\section{The Dirac--Coulomb energy of closed subshells}

\subsection{Premises and conventions}

The energy of a determinant of filled relativistic subshells reduces to a finite sum of radial integrals whose coefficients are fixed by angular momentum. We carry out this reduction in Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, in which the speed of light $c$ is the inverse of the fine-structure constant. There are three premises.

(i) The electrons move in a real, static, spherically symmetric potential energy $V(r)$ and repel each other through the instantaneous Coulomb interaction. With the rest energy subtracted,
\begin{equation}
H=\sum_i h(i)+\sum_{i<i'}\frac1{r_{ii'}},\qquad
h=\begin{pmatrix}V&c\,\boldsymbol\sigma\cdot\mathbf p\\ c\,\boldsymbol\sigma\cdot\mathbf p&V-2c^2\end{pmatrix},
\end{equation}
where $\boldsymbol\sigma$ denotes the Pauli matrices and $\mathbf p=-i\nabla$.

(ii) The orbitals are central-field four-spinors,
\begin{equation}
\psi_{am}=\frac1r\begin{pmatrix}P_a(r)\,\Omega_{\kappa_am}(\mathbf n)\\ iQ_a(r)\,\Omega_{-\kappa_am}(\mathbf n)\end{pmatrix},\qquad \mathbf n=\mathbf r/r .
\label{psi}
\end{equation}
The subshell label $a$ stands for a principal quantum number and $\kappa_a$. The large and small components $P_a$ and $Q_a$ are real and independent of $m$, vanish at the origin and at infinity, and make the integrals below converge. The radial overlap densities
\begin{equation}
\rho_{ab}=P_aP_b+Q_aQ_b
\end{equation}
obey $\int_0^\infty\rho_{ab}\,dr=\delta_{ab}$ whenever $\kappa_a=\kappa_b$.

(iii) The state $\Phi$ is the normalized Slater determinant in which each occupied subshell holds all its $q_a=2j_a+1$ spinors.

The spinor harmonics, orthonormal on the unit sphere, are
\begin{equation}
\Omega_{\kappa m}=\sum_{\lambda=\pm1/2}\langle l,m-\lambda;\tfrac12,\lambda|jm\rangle\,Y_{l,m-\lambda}\,\chi_\lambda ,
\end{equation}
with Condon--Shortley phases and spin functions $\chi_\lambda$. With $\eta=-\operatorname{sgn}\kappa$, we have $j=|\kappa|-\frac12$ and $l=j-\eta/2$, so $\kappa=-1,1,-2$ denote $s_{1/2}$, $p_{1/2}$, $p_{3/2}$. It follows that $\kappa(\kappa+1)=l(l+1)$ and that $\boldsymbol\sigma\cdot\mathbf L=\mathbf J^2-\mathbf L^2-\frac34$ has the eigenvalue $-(\kappa+1)$. Rotations $R$ are taken as elements of SU(2), with Wigner matrices $D^j_{m'm}=e^{-im'\varphi}d^j_{m'm}(\theta)e^{-im\gamma}$ in Euler angles.

The quantity sought is $E=\langle\Phi|H|\Phi\rangle$. An orthogonal one-electron projector that leaves every occupied spinor unchanged also leaves $\Phi$ unchanged, so the no-pair Hamiltonian formed with such a projector has the same expectation value.

\subsection{Reduction to one- and two-electron integrals}

A rotation mixes the spinors of a subshell through $D^j$ and therefore multiplies $\Phi$ by $\det D^j$ for each subshell. This factor is unity because the generators are traceless. Hence $\Phi$ has total angular momentum $J=0$.

The spinors are orthonormal, through their angular parts if $\kappa$ or $m$ differ and through premise (ii) otherwise. The Slater--Condon rules then give
\begin{equation}
E=\sum_{am}\langle\psi_{am}|h|\psi_{am}\rangle+E_D-E_X ,
\label{slater}
\end{equation}
with the direct and exchange energies
\begin{align}
E_D&=\frac12\sum_{ab}\sum_{mm'}\iint\frac{(\psi_{am}^\dagger\psi_{am})_1(\psi_{bm'}^\dagger\psi_{bm'})_2}{r_{12}}\,d^3r_1d^3r_2,\\
E_X&=\frac12\sum_{ab}\sum_{mm'}\iint\frac{(\psi_{am}^\dagger\psi_{bm'})_1(\psi_{bm'}^\dagger\psi_{am})_2}{r_{12}}\,d^3r_1d^3r_2 .
\end{align}
The subscripts 1 and 2 give the point of evaluation. Terms with $a=b$ and $m=m'$ are equal in the two sums and cancel in Eq.~\eqref{slater}. We keep them in both, so that $m$ and $m'$ run independently over complete subshells.

\subsection{Spinor harmonics in the helicity basis}

On the polar axis $\mathbf e_z$ the harmonic $Y_{l\mu}$ equals $\delta_{\mu0}\sqrt{(2l+1)/4\pi}$. The Clebsch--Gordan coefficients needed there are
\begin{equation}
\langle l,0;\tfrac12,\lambda|j\lambda\rangle=\epsilon_\lambda\sqrt{\frac{q}{2(2l+1)}},\qquad \epsilon_{1/2}=\eta,\quad\epsilon_{-1/2}=1,
\end{equation}
with $q=2j+1$. Thus $\Omega_{\kappa\lambda}(\mathbf e_z)=\epsilon_\lambda\sqrt{q/8\pi}\,\chi_\lambda$, and $\Omega_{\kappa m}(\mathbf e_z)=0$ for $|m|>\frac12$.

Let $R$ carry $\mathbf e_z$ into $\mathbf n$, and let $u=D^{1/2}(R)$. Since the spinor harmonics transform with angular momentum $j$,
\begin{equation}
u^{-1}\Omega_{\kappa m}(\mathbf n)=\sum_{m'}\Omega_{\kappa m'}(\mathbf e_z)\,D^j_{m'm}(R^{-1}).
\end{equation}
Inserting the polar values and using the unitarity of $D^j$ gives
\begin{equation}
\Omega_{\kappa m}(\mathbf n)=\sqrt{\frac q{8\pi}}\sum_\lambda\epsilon_\lambda\,D^{j*}_{m\lambda}(R)\,u\chi_\lambda .
\label{hel}
\end{equation}
The two spinors $u\chi_\lambda$ are orthonormal eigenvectors of $\boldsymbol\sigma\cdot\mathbf n$ with eigenvalues $2\lambda$. Applying $\boldsymbol\sigma\cdot\mathbf n$ to Eq.~\eqref{hel} reverses the sign of the term $\lambda=-\frac12$, whereas replacing $\kappa$ by $-\kappa$ reverses that of the term $\lambda=\frac12$. Therefore
\begin{equation}
\boldsymbol\sigma\cdot\mathbf n\,\Omega_{\kappa m}=-\Omega_{-\kappa m}.
\label{flip}
\end{equation}
Because $\boldsymbol\sigma\cdot\mathbf n$ is unitary, the small components have the same angular product as the large ones. Every overlap density consequently factorizes:
\begin{align}
\psi_{am}^\dagger\psi_{bm'}&=\frac{\rho_{ab}(r)}{r^2}\,\Omega_{\kappa_am}^\dagger\Omega_{\kappa_bm'},\label{fac}\\
\Omega_{\kappa_am}^\dagger\Omega_{\kappa_bm'}&=\frac{\sqrt{q_aq_b}}{8\pi}\sum_\lambda\tau_\lambda\,D^{j_a}_{m\lambda}(R)\,D^{j_b*}_{m'\lambda}(R),\label{prod}
\end{align}
where $\tau_{1/2}=\eta_a\eta_b$ and $\tau_{-1/2}=1$.

\subsection{The one-electron energy}

The identity $\boldsymbol\sigma\cdot\mathbf p=-i\,\boldsymbol\sigma\cdot\mathbf n\,(\partial_r-\boldsymbol\sigma\cdot\mathbf L/r)$ and Eq.~\eqref{flip} give, for a radial function $f$,
\begin{equation}
\boldsymbol\sigma\cdot\mathbf p\,\frac fr\,\Omega_{\kappa m}=\frac ir\Big(f'+\frac{\kappa f}r\Big)\Omega_{-\kappa m}.
\end{equation}
Hence $h\psi_{am}$ has the form of Eq.~\eqref{psi}, with $P_a$ replaced by $VP_a-c(Q_a'-\kappa_aQ_a/r)$ and $Q_a$ replaced by $(V-2c^2)Q_a+c(P_a'+\kappa_aP_a/r)$. We multiply by $\psi_{am}^\dagger$, integrate over angles, and integrate the term $-cP_aQ_a'$ by parts. The boundary term vanishes by premise (ii), and the diagonal element of $h$ becomes
\begin{equation}
I(a)=\int_0^\infty\Big[V\rho_{aa}-2c^2Q_a^2+2cQ_a\Big(P_a'+\frac{\kappa_aP_a}r\Big)\Big]dr .
\label{one}
\end{equation}
It is independent of $m$, so the first term of Eq.~\eqref{slater} is $\sum_aq_aI(a)$.

\subsection{The direct energy}

Let $\omega$ be the angle between $\mathbf n_1$ and $\mathbf n_2$, and let $r_<$ and $r_>$ be the smaller and larger of $r_1$ and $r_2$. The Laplace expansion and the orthogonality of the Legendre polynomials $\mathcal P_k(\cos\omega)$ read
\begin{equation}
\frac1{r_{12}}=\sum_{k=0}^\infty\frac{r_<^k}{r_>^{k+1}}\,\mathcal P_k,\qquad
\iint\mathcal P_k\mathcal P_{k'}\,d\mathbf n_1d\mathbf n_2=\frac{16\pi^2\delta_{kk'}}{2k+1}.
\label{lap}
\end{equation}
We define the radial functional
\begin{equation}
S^k[f,g]=\int_0^\infty\!\!\int_0^\infty f(r_1)\,\frac{r_<^k}{r_>^{k+1}}\,g(r_2)\,dr_1dr_2
\end{equation}
and the Slater integrals $F^k(ab)=S^k[\rho_{aa},\rho_{bb}]$ and $G^k(ab)=S^k[\rho_{ab},\rho_{ab}]$.

Set $a=b$ and $m=m'$ in Eq.~\eqref{prod} and sum over $m$. Each of the two columns of $D^{j_a}$ has unit norm, so the subshell density is $q_a\rho_{aa}/4\pi r^2$, which is spherical. By Eq.~\eqref{lap} all multipoles with $k>0$ then integrate to zero, leaving
\begin{equation}
E_D=\frac12\sum_{ab}q_aq_bF^0(ab).
\label{dir}
\end{equation}

\subsection{The exchange energy}

By Eq.~\eqref{fac}, the angular dependence of the summed exchange density is contained in
\begin{equation}
W_{ab}=\sum_{mm'}(\Omega_{\kappa_am}^\dagger\Omega_{\kappa_bm'})_1(\Omega_{\kappa_bm'}^\dagger\Omega_{\kappa_am})_2 .
\label{wdef}
\end{equation}
We insert Eq.~\eqref{prod} at both points, with rotations $R_1$ and $R_2$. The group property performs the sum over $m$,
\begin{equation}
\sum_mD^{j_a}_{m\lambda}(R_1)D^{j_a*}_{m\lambda'}(R_2)=D^{j_a}_{\lambda'\lambda}(R_2^{-1}R_1),
\end{equation}
and the sum over $m'$ gives the complex conjugate of the corresponding element for $j_b$. The phases from the first and third Euler angles cancel in the product. The second Euler angle of $R_2^{-1}R_1$ is $\omega$, because $\mathbf e_z\cdot R_2^{-1}R_1\mathbf e_z=\mathbf n_2\cdot\mathbf n_1$. Thus
\begin{equation}
W_{ab}=\frac{q_aq_b}{64\pi^2}\sum_{\lambda\lambda'}\tau_\lambda\tau_{\lambda'}\,d^{j_a}_{\lambda'\lambda}(\omega)\,d^{j_b}_{\lambda'\lambda}(\omega).
\label{wd}
\end{equation}
The symmetry $d^j_{\lambda'\lambda}=(-1)^{\lambda'-\lambda}d^j_{-\lambda',-\lambda}$, the Clebsch--Gordan series and $d^k_{00}=\mathcal P_k$ turn each product into
\begin{equation}
d^{j_a}_{\lambda'\lambda}d^{j_b}_{\lambda'\lambda}=(-1)^{\lambda'-\lambda}\sum_k(2k+1)\,w_k(\lambda')\,w_k(\lambda)\,\mathcal P_k,\qquad
w_k(\lambda)=\begin{pmatrix}j_a&k&j_b\\ \lambda&0&-\lambda\end{pmatrix},
\end{equation}
where the $3j$ symbol restricts $k$ to $|j_a-j_b|\le k\le j_a+j_b$.

Reversing the lower row of the symbol gives $w_k(-\frac12)=(-1)^{j_a+j_b+k}w_k(\frac12)$. In Eq.~\eqref{wd}, the two terms with $\lambda=\lambda'$ therefore supply $2w_k(\frac12)^2$, and the two with $\lambda=-\lambda'$ supply $-2\eta_a\eta_b(-1)^{j_a+j_b+k}w_k(\frac12)^2$. From $j=l+\eta/2$ we have $(-1)^{j_a+j_b}=-\eta_a\eta_b(-1)^{l_a+l_b}$, as is seen by taking equal and opposite $\eta$ in turn. The four terms thus add to $4\Lambda^k_{ab}$, where
\begin{equation}
\Lambda^k_{ab}=\frac{1+(-1)^{l_a+k+l_b}}2\begin{pmatrix}j_a&k&j_b\\ \frac12&0&-\frac12\end{pmatrix}^2 ,
\label{lam}
\end{equation}
and we obtain
\begin{equation}
W_{ab}=\frac{q_aq_b}{16\pi^2}\sum_k(2k+1)\,\Lambda^k_{ab}\,\mathcal P_k(\cos\omega).
\label{wleg}
\end{equation}
On multiplying by $1/r_{12}$ and integrating over both directions, Eq.~\eqref{lap} removes the factor $(2k+1)/16\pi^2$. The remaining radial integral is $G^k(ab)$, so
\begin{equation}
E_X=\frac12\sum_{ab}q_aq_b\sum_k\Lambda^k_{ab}\,G^k(ab).
\label{exc}
\end{equation}

\subsection{The energy expression}

Equations \eqref{slater}, \eqref{one}, \eqref{dir} and \eqref{exc} combine to
\begin{equation}
E=\sum_aq_aI(a)+\frac12\sum_{ab}q_aq_b\Big[F^0(ab)-\sum_k\Lambda^k_{ab}\,G^k(ab)\Big].
\label{main}
\end{equation}
The double sum runs over ordered pairs of occupied subshells and includes $a=b$. By Eq.~\eqref{lam}, $k$ obeys the triangle condition with $l_a+k+l_b$ even, where $l_a$ and $l_b$ belong to the large components. No stationarity condition was used, so the result holds under premises (i)--(iii) whether or not the radial functions are self-consistent.

Two identities constrain the coefficients:
\begin{equation}
\Lambda^0_{aa}=\frac1{q_a},\qquad\sum_k(2k+1)\Lambda^k_{ab}=\frac12 .
\label{ids}
\end{equation}
The first is the value of the squared $3j$ symbol at $k=0$. The second follows by equating Eqs.~\eqref{wd} and \eqref{wleg} at $\omega=0$, where $d^j$ is the unit matrix. Since $G^k(aa)=F^k(aa)$, the first identity gives $F^0(aa)$ the net coefficient $q_a(q_a-1)/2$, the number of electron pairs in the subshell. Together with the selection rules, Eq.~\eqref{ids} fixes all nonzero coefficients for $s$ and $p$ subshells:
\begin{equation}
\begin{gathered}
\Lambda^0_{s_{1/2}s_{1/2}}=\Lambda^0_{p_{1/2}p_{1/2}}=\tfrac12,\qquad
\Lambda^1_{s_{1/2}p_{1/2}}=\Lambda^1_{s_{1/2}p_{3/2}}=\tfrac16,\\
\Lambda^2_{p_{1/2}p_{3/2}}=\tfrac1{10},\qquad
\Lambda^0_{p_{3/2}p_{3/2}}=\tfrac14,\qquad\Lambda^2_{p_{3/2}p_{3/2}}=\tfrac1{20}.
\end{gathered}
\label{vals}
\end{equation}

\subsection{The nonrelativistic limit}

Let the small components obey kinetic balance, $Q_a=(P_a'+\kappa_aP_a/r)/2c$, and let $P_a^2/r$ vanish at the origin. Substitution in Eq.~\eqref{one} and an integration by parts give
\begin{equation}
I(a)=\int_0^\infty\Big[\frac12P_a'^2+\frac{l_a(l_a+1)}{2r^2}P_a^2+V\rho_{aa}\Big]dr .
\label{kb}
\end{equation}
Suppose that each shell $A$ of given principal quantum number and $l_A$ is full, with $q_A=2(2l_A+1)$ electrons. Suppose also that, as $c\to\infty$, its subshells acquire a common large component $P_A$, the limit commuting with the integrals. Then $\rho_{ab}\to P_AP_B$, and all radial integrals become independent of $j_a$ and $j_b$.

To sum the coefficients, write Eq.~\eqref{wdef} as $W_{ab}=\operatorname{tr}[K_b(1,2)K_a(2,1)]$, with $K_a(1,2)=\sum_m\Omega_{\kappa_am}(\mathbf n_1)\Omega_{\kappa_am}^\dagger(\mathbf n_2)$. The Clebsch--Gordan transformation is unitary, so by the addition theorem $\sum_{a\in A}K_a$ is the unit spin matrix times $(2l_A+1)\mathcal P_{l_A}/4\pi$. The spin trace supplies a factor 2, whence
\begin{equation}
\sum_{a\in A}\sum_{b\in B}W_{ab}=\frac{q_Aq_B}{32\pi^2}\,\mathcal P_{l_A}\mathcal P_{l_B}.
\end{equation}
Expanding the product by the Clebsch--Gordan series and comparing with Eq.~\eqref{wleg} yields
\begin{equation}
\sum_{a\in A}\sum_{b\in B}q_aq_b\Lambda^k_{ab}=\frac{q_Aq_B}2\begin{pmatrix}l_A&k&l_B\\0&0&0\end{pmatrix}^2 .
\end{equation}
Equation \eqref{main} therefore tends to the nonrelativistic closed-shell energy
\begin{equation}
\sum_Aq_AI(A)+\frac12\sum_{AB}q_Aq_B\Big[F^0(AB)-\frac12\sum_k\begin{pmatrix}l_A&k&l_B\\0&0&0\end{pmatrix}^2G^k(AB)\Big].
\end{equation}

\subsection{Illustration: Pb $6s^2\,6p_{1/2}^2$}

Take lead, $Z=82$, with a core of 78 electrons in closed subshells and the valence subshells $s=6s_{1/2}$ and $p=6p_{1/2}$. Both have $q=2$, so the configuration is closed in $jj$ coupling. The terms of Eq.~\eqref{main} without a valence label form $E_{\rm core}$. Those with one core and one valence label occur twice, and are absorbed in
\begin{equation}
\tilde I(v)=I(v)+\sum_{b\in{\rm core}}q_b\Big[F^0(vb)-\sum_k\Lambda^k_{vb}G^k(vb)\Big],\qquad v=s,p .
\end{equation}
With Eq.~\eqref{vals}, the valence energy $E_v=E-E_{\rm core}$ is
\begin{equation}
E_v=2\tilde I(s)+2\tilde I(p)+F^0(ss)+F^0(pp)+4F^0(sp)-\tfrac23G^1(sp).
\label{pb}
\end{equation}
No $F^2(pp)$ appears, because $k=2$ violates the triangle condition for two angular momenta $\frac12$.

We evaluate Eq.~\eqref{pb} for a four-electron model. Nucleus and core are replaced by an assumed point charge $Z_c=4$, so that $\tilde I$ becomes $I$ with $V=-Z_c/r$, and no orthogonality to core orbitals is imposed. The large components are nodeless, $P_a=N_ar^6e^{-\zeta_ar}$, with assumed exponents $\zeta_s=2.5$ and $\zeta_p=2.0$ in inverse bohr. The small components follow from kinetic balance with $c=137.036$. The numbers below are those of this model.

With $\xi=\zeta_a+\zeta_b$ and $\nu_a=6+\kappa_a$, the densities are $\rho_{ab}=e^{-\xi r}\sum_{i=0}^2C^{ab}_ir^{10+i}$, where
\begin{equation}
(C^{ab}_0,C^{ab}_1,C^{ab}_2)=\frac{N_aN_b}{4c^2}\,(\nu_a\nu_b,\;-\nu_a\zeta_b-\nu_b\zeta_a,\;4c^2+\zeta_a\zeta_b).
\end{equation}
The means of $1/r$ and $1/r^2$ over $P_a^2$ are $\zeta_a/6$ and $\zeta_a^2/33$. The kinetic part of Eq.~\eqref{kb}, divided by $\int P_a^2\,dr$, is therefore $t_a=\zeta_a^2[3+l_a(l_a+1)]/66$, and
\begin{equation}
N_a^{-2}=\frac{12!}{(2\zeta_a)^{13}}\Big(1+\frac{t_a}{2c^2}\Big),\qquad
I(a)=\frac{t_a}{1+t_a/2c^2}-Z_c\sum_i\frac{C^{aa}_i(9+i)!}{(2\zeta_a)^{10+i}} .
\end{equation}
Splitting the double integral at $r_1=r_2$ gives $S^k[f,g]=\int_0^\infty r^k(fT_g+gT_f)\,dr$, with $T_f(r)=\int_r^\infty f(x)x^{-k-1}dx$. For $f=\rho_{ab}$,
\begin{equation}
T_f(r)=\sum_iC^{ab}_i\,\frac{\Gamma(10+i-k,\xi r)}{\xi^{10+i-k}},
\end{equation}
where $\Gamma$ is the upper incomplete gamma function. One numerical quadrature then gives each Slater integral. In hartree, the terms of Eq.~\eqref{pb} are as follows.

\begin{center}
\begin{tabular}{lrrr}
Integral&Value&Coefficient&Contribution\\ \hline
$I(s)$&$-1.3826$&$2$&$-2.7652$\\
$I(p)$&$-1.0303$&$2$&$-2.0606$\\
$F^0(ss)$&$0.3495$&$1$&$0.3495$\\
$F^0(pp)$&$0.2796$&$1$&$0.2796$\\
$F^0(sp)$&$0.3058$&$4$&$1.2232$\\
$G^1(sp)$&$0.2041$&$-2/3$&$-0.1361$
\end{tabular}
\end{center}

The one-electron terms sum to $-4.826$ hartree and the monopole repulsion of the six electron pairs to $1.852$ hartree. Exchange between the two subshells lowers the energy by $3.70$ eV. The valence energy of the model is $E_v=-3.110$ hartree, or $-84.6$ eV.

The four Slater integrals of Eq.~\eqref{pb} are plotted against $\zeta_p$ at fixed $\zeta_s=2.5$ in the limit $c\to\infty$, together with the tabulated values for finite $c$ at $\zeta_p=2.0$, which lie on the curves to the accuracy of the plot. As the $p$ orbital contracts, $F^0(pp)$ grows in proportion to $\zeta_p$, while $F^0(sp)$ levels off toward $\zeta_s/6$, the mean of $1/r$ in the $s$ orbital. The exchange integral $G^1(sp)$ depends on the overlap density $\rho_{sp}$, so it peaks where the two orbitals have nearly the same size and falls off on either side.

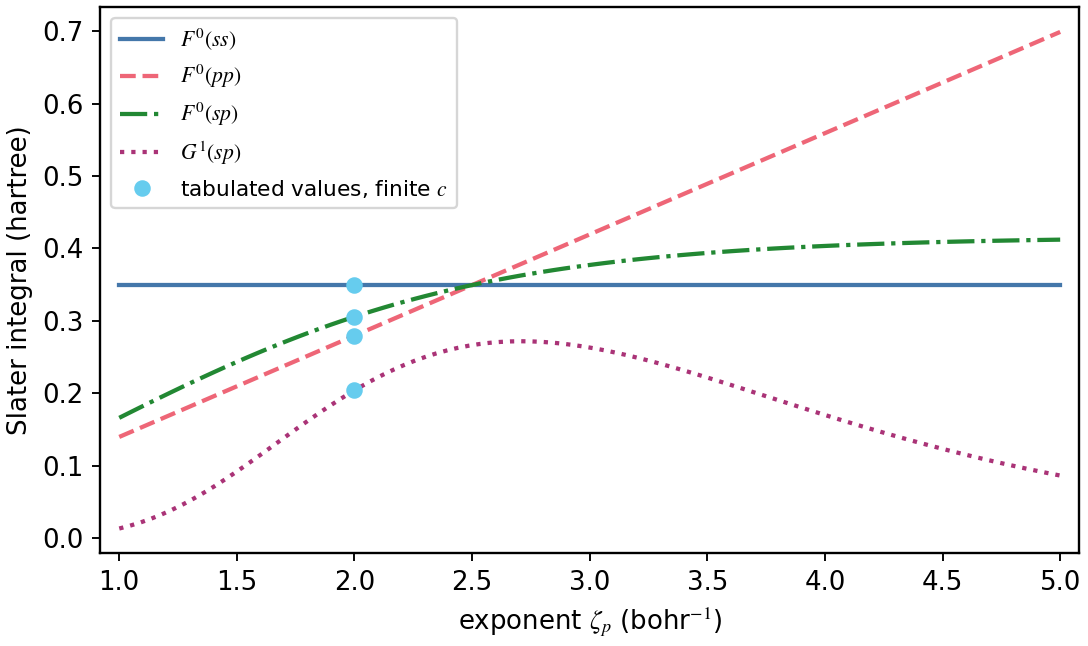

